# Shot noise of weak backscattering and fractional charge

## Setting, conventions, result

Model of a point contact in a GaAs electron layer at filling $\nu=1/3$. Each edge carries a single chiral mode.

- $e>0$ is the elementary charge. Signs of charge are counted so that the carriers are positive.
- Edge $R$ comes from a reservoir at potential $V>0$, edge $L$ from one at potential 0, both at temperature $T$.
- One tunnelling event moves a charge $q$ from $R$ to $L$ or back. $I$ is the mean tunnelling current, positive from $R$ to $L$.
- $S$ is the one-sided zero-frequency spectral density of the tunnelling current, with $\delta I=I_{\rm op}-I$:

$$S=\int_{-\infty}^{\infty}dt\,\langle \delta I(t)\,\delta I(0)+\delta I(0)\,\delta I(t)\rangle .$$

**Result.**

$$\boxed{\,S=2qI\coth x,\qquad x=\frac{qV}{2k_BT}\,}$$

Two cases:

- **Weak backscattering.** The charge crosses the $\nu=1/3$ liquid between the two edges of the constriction. Then $q=\nu e$ and $I=I_B$, the backscattered current.
- **Nearly pinched-off contact.** The charge crosses a depleted gap between two separate liquids, so whole electrons move. Then $q=e$ and $I=I_T$, the *transmitted* current. $R$ and $L$ are now the edges of the two liquids.

In both cases the Hamiltonian is $H=H_0+A+A^\dagger$. $H_0$ conserves the charges $Q_R$ and $Q_L$ separately, and $A$ moves $q$ from $R$ to $L$. The unperturbed state has the weights of

$$\rho\propto e^{-K/k_BT},\qquad K=H_0-VQ_R .$$

## Route 1: counting transfers

**Rates.** Let $i$ and $f$ be eigenstates of $H_0$ and of the charges, with $f$ reached from $i$ by $A$. The golden rule gives

$$\Gamma_+=\frac{2\pi}{\hbar}\sum_{i,f}p_i|\langle f|A|i\rangle|^2\delta(E_f-E_i),\qquad
\Gamma_-=\frac{2\pi}{\hbar}\sum_{i,f}p_f|\langle i|A^\dagger|f\rangle|^2\delta(E_f-E_i).$$

The two squared matrix elements are equal, because $\langle i|A^\dagger|f\rangle=\langle f|A|i\rangle^*$. This needs no time-reversal symmetry, so the magnetic field does not spoil it.

**Detailed balance.** On the energy shell $E_i=E_f$, while $Q_R$ is larger by $q$ in $i$ than in $f$. Hence $p_i/p_f=e^{qV/k_BT}$ for every pair, and

$$\frac{\Gamma_+}{\Gamma_-}=e^{qV/k_BT}=e^{2x}.$$

**Counting.** Take forward and backward transfers as independent Poisson processes. In a time $\tau$ their numbers $n_\pm$ have mean and variance $\Gamma_\pm\tau$. The charge $Q_\tau=q(n_+-n_-)$ therefore has

$$\langle Q_\tau\rangle=q(\Gamma_+-\Gamma_-)\tau,\qquad
\operatorname{Var}Q_\tau=q^2(\Gamma_++\Gamma_-)\tau .$$

**From variance to spectrum.** $Q_\tau$ is the time integral of the current. With $C(t)$ the symmetrised correlation function of $\delta I$,

$$\operatorname{Var}Q_\tau=\int_0^\tau\!\!\int_0^\tau dt_1dt_2\,C(t_1-t_2),\qquad
\lim_{\tau\to\infty}\frac{\operatorname{Var}Q_\tau}{\tau}=\int_{-\infty}^{\infty}C(t)\,dt=\frac S2 .$$

So $I=q(\Gamma_+-\Gamma_-)$ and $S=2q^2(\Gamma_++\Gamma_-)$. Divide and insert detailed balance:

$$\frac{S}{I}=2q\,\frac{e^{2x}+1}{e^{2x}-1}=2q\coth x .$$

## Route 2: current correlations of the chiral edges

Here $I$ and $S$ are computed as operator averages to second order in $A$. Neither Poisson statistics nor detailed balance is put in.

**Edge model.** The charge densities are $e\,\partial_x\phi_{R,L}/2\pi$, with

$$[\phi_{R,L}(x),\phi_{R,L}(x')]=\pm i\pi\nu\,\mathrm{sgn}(x-x'),$$

upper sign for $R$. $H_0$ is quadratic in the densities. At the contact take

$$A=\lambda\,e^{i\kappa\phi_R}e^{i\kappa\phi_L}.$$

The commutators show that $A$ lowers $Q_R$ and raises $Q_L$ by $q=\kappa\nu e$. Thus $\kappa=1$ gives $q=\nu e$, and $\kappa=1/\nu$ gives $q=e$.

**Current operator.** From $[Q_L,A]=qA$,

$$I_{\rm op}=\frac{i}{\hbar}[H,Q_L]=\frac{iq}{\hbar}(A^\dagger-A).$$

Let operators evolve with $H_0$, and define

$$C_+(t)=\langle A^\dagger(t)A(0)\rangle,\quad C_-(t)=\langle A(t)A^\dagger(0)\rangle,\quad W_\pm=\int_{-\infty}^{\infty}C_\pm(t)\,dt .$$

**Mean current.** First-order response to $A+A^\dagger$, switched on in the far past, gives

$$I=-\frac{i}{\hbar}\int_0^\infty ds\,\langle[I_{\rm op}(s),A(0)+A^\dagger(0)]\rangle .$$

Averages of $AA$ and $A^\dagger A^\dagger$ vanish by charge conservation. What remains is

$$I=\frac{q}{\hbar^2}\int_0^\infty ds\,[C_+(s)+C_+(-s)-C_-(s)-C_-(-s)]=\frac{q}{\hbar^2}(W_+-W_-).$$

**Noise.** The product of mean currents is of fourth order in $\lambda$ and drops out at second order. The two orderings in $S$ give equal integrals by stationarity, so

$$S=\frac{2q^2}{\hbar^2}(W_++W_-).$$

**Voltage as a phase.** Since $H_0=K+VQ_R$ and $A$ lowers $Q_R$ by $q$,

$$A(t)=A_K(t)\,e^{-i\omega_0t},\qquad \omega_0=qV/\hbar,$$

where $A_K$ evolves with $K$. Measured from the mean densities, $K$ is the same quadratic form as $H_0$. Its thermal correlations are therefore those at $V=0$, and they are equal for the two orderings:

$$\langle A_K^\dagger(t)A_K(0)\rangle=\langle A_K(t)A_K^\dagger(0)\rangle=G(t),\qquad W_\pm=\int_{-\infty}^{\infty}dt\,e^{\pm i\omega_0t}G(t).$$

**Thermal correlator.** For Gaussian fields each edge contributes a factor $e^{\kappa^2J(t)}$ with

$$J(t)=\nu\int_0^\infty\frac{d\omega}{\omega}\,e^{-\omega\tau_c}\Big[\coth\frac{\hbar\omega}{2k_BT}\,(\cos\omega t-1)-i\sin\omega t\Big],$$

where $\tau_c$ is a short-time cutoff. Split $\coth$ into $1$ and $\coth-1$. Put $a=\pi k_BT/\hbar$, and let $\tau_c\to0$ in the convergent thermal part. The two pieces are

$$-\nu\ln(1+it/\tau_c)\qquad\text{and}\qquad-\nu\ln\frac{\sinh at}{at}.$$

With $g=\kappa^2\nu$, the two edges together give

$$G(t)=|\lambda|^2\left[\frac{\tau_c}{\tau_c+it}\,\frac{at}{\sinh at}\right]^{2g}.$$

The exponent is $g=\nu$ for $q=\nu e$ and $g=1/\nu$ for $q=e$.

**Contour shift.** $G$ is analytic for $-\pi/a<\operatorname{Im}t<\tau_c$ and decays as $|\operatorname{Re}t|\to\infty$. Move the path to $t-i\pi/(2a)$. There $\sinh$ becomes $-i\cosh at$. For $a\tau_c\to0$ at fixed $x$, to leading order,

$$G\to|\lambda|^2(a\tau_c)^{2g}\cosh^{-2g}(at),\qquad e^{\pm i\omega_0t}\to e^{\pm x}e^{\pm i\omega_0t},$$

because $\pi\omega_0/(2a)=qV/(2k_BT)=x$. Hence

$$W_\pm=|\lambda|^2(a\tau_c)^{2g}\,e^{\pm x}B(x),\qquad B(x)=\int_{-\infty}^{\infty}\frac{e^{i\omega_0t}\,dt}{\cosh^{2g}(at)} .$$

The substitution $z=e^{2at}/(1+e^{2at})$ turns $B$ into a beta integral:

$$B(x)=\frac{2^{2g-1}}{a}\,\frac{|\Gamma(g+ix/\pi)|^2}{\Gamma(2g)} .$$

It is even in $x$, which is why the same $B$ appears in $W_+$ and $W_-$.

**Collect.**

$$I=\frac{2q|\lambda|^2}{\hbar^2}(a\tau_c)^{2g}B(x)\sinh x,\qquad
S=\frac{4q^2|\lambda|^2}{\hbar^2}(a\tau_c)^{2g}B(x)\cosh x .$$

The ratio is $S/I=2q\coth x$. The barrier strength $\lambda$, the cutoff and the exponent $g$ have cancelled.

## What each route assumes

Shared premises: every event moves the same charge $q$; each incoming edge is in equilibrium with its own reservoir; both reservoirs have the same $T$; tunnelling is weak.

| | Route 1 | Route 2 |
|---|---|---|
| Statistics | independent Poisson transfers | none assumed; second order in $\lambda$ |
| Ratio of rates | from thermal weights and hermiticity | from the explicit integral |
| Edge dynamics | no specific $H_0$ | free chiral boson at filling $\nu$ |
| Tunnelling operator | any $A$ that moves $q$ | vertex operator at one point |
| Cutoff | none needed | $k_BT\tau_c/\hbar\to0$ at fixed $x$ |
| Also yields | $S/I$ | $I(V)$ up to a prefactor |

## Limits

- **High bias**, $x\to\infty$: $\coth x\to1$ and $S\to2qI$. The slope of $S$ against $I$ gives $q$.
- **Low bias**, $x\to0$: write $I=G_0V$ with $G_0$ the linear tunnelling conductance. Then $S\to2qG_0V\cdot2k_BT/(qV)=4k_BTG_0$. The charge cancels, so thermal noise does not reveal $q$.

The ratio $S/2eI$ is plotted against $V$ for $q=e/3$ and $q=e$, with the temperature held at $T=$ 25 mK. At low bias both curves merge into the thermal limit $2k_BT/eV$, which does not contain $q$. At high bias they separate and level off at $q/e$.

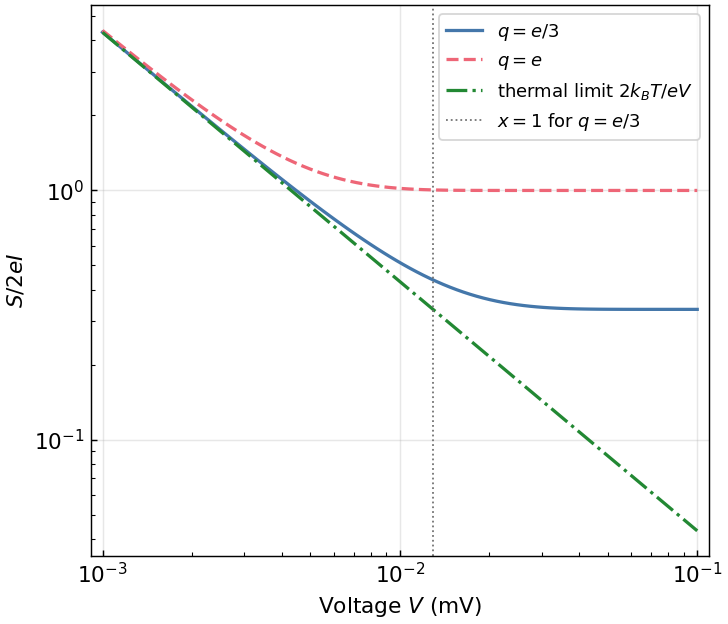

## Numbers for the contact

Given: $T=$ 25 mK, $I_B=$ 100 pA, $V=$ 0.1 mV, $\nu=1/3$. The strength $\lambda$ is taken to be set so that this $I_B$ flows.

- Incoming edge current $\nu e^2V/h$: 1290 pA. Backscattered fraction: 0.0774.
- Crossover voltage, where $x=1$: 0.0129 mV. At the given bias $x=$ 7.74.
- Rates: $\Gamma_+=$ 1.87 × 10⁹ s$^{-1}$ and $\Gamma_-=$ 357 s$^{-1}$.
- Noise: $S=$ 1.07 × 10⁻²⁹ A$^2$ s, the same unit as A$^2$/Hz. The thermal correction $\coth x-1$ is 3.8 × 10⁻⁷.
- For comparison, a nearly pinched-off contact with a transmitted current of the same size, at the same $V$ and $T$, has $S=$ 3.20 × 10⁻²⁹ A$^2$ s.

**Charge from a reading.** Suppose a made-up reading is $S=$ 1.1 × 10⁻²⁹ A$^2$ s at the same $I_B$, $V$ and $T$. With $y=qV/2k_BT$ the result becomes

$$y\coth y=\frac{SV}{4k_BTI_B} .$$

The left side starts at 1 for $y\to0$ and rises steadily, since its derivative is $(\sinh y\cosh y-y)/\sinh^2y>0$. The right side is 7.97, so there is one positive solution, $y=$ 7.97. It gives $q=2k_BTy/V=$ 0.343 $e$.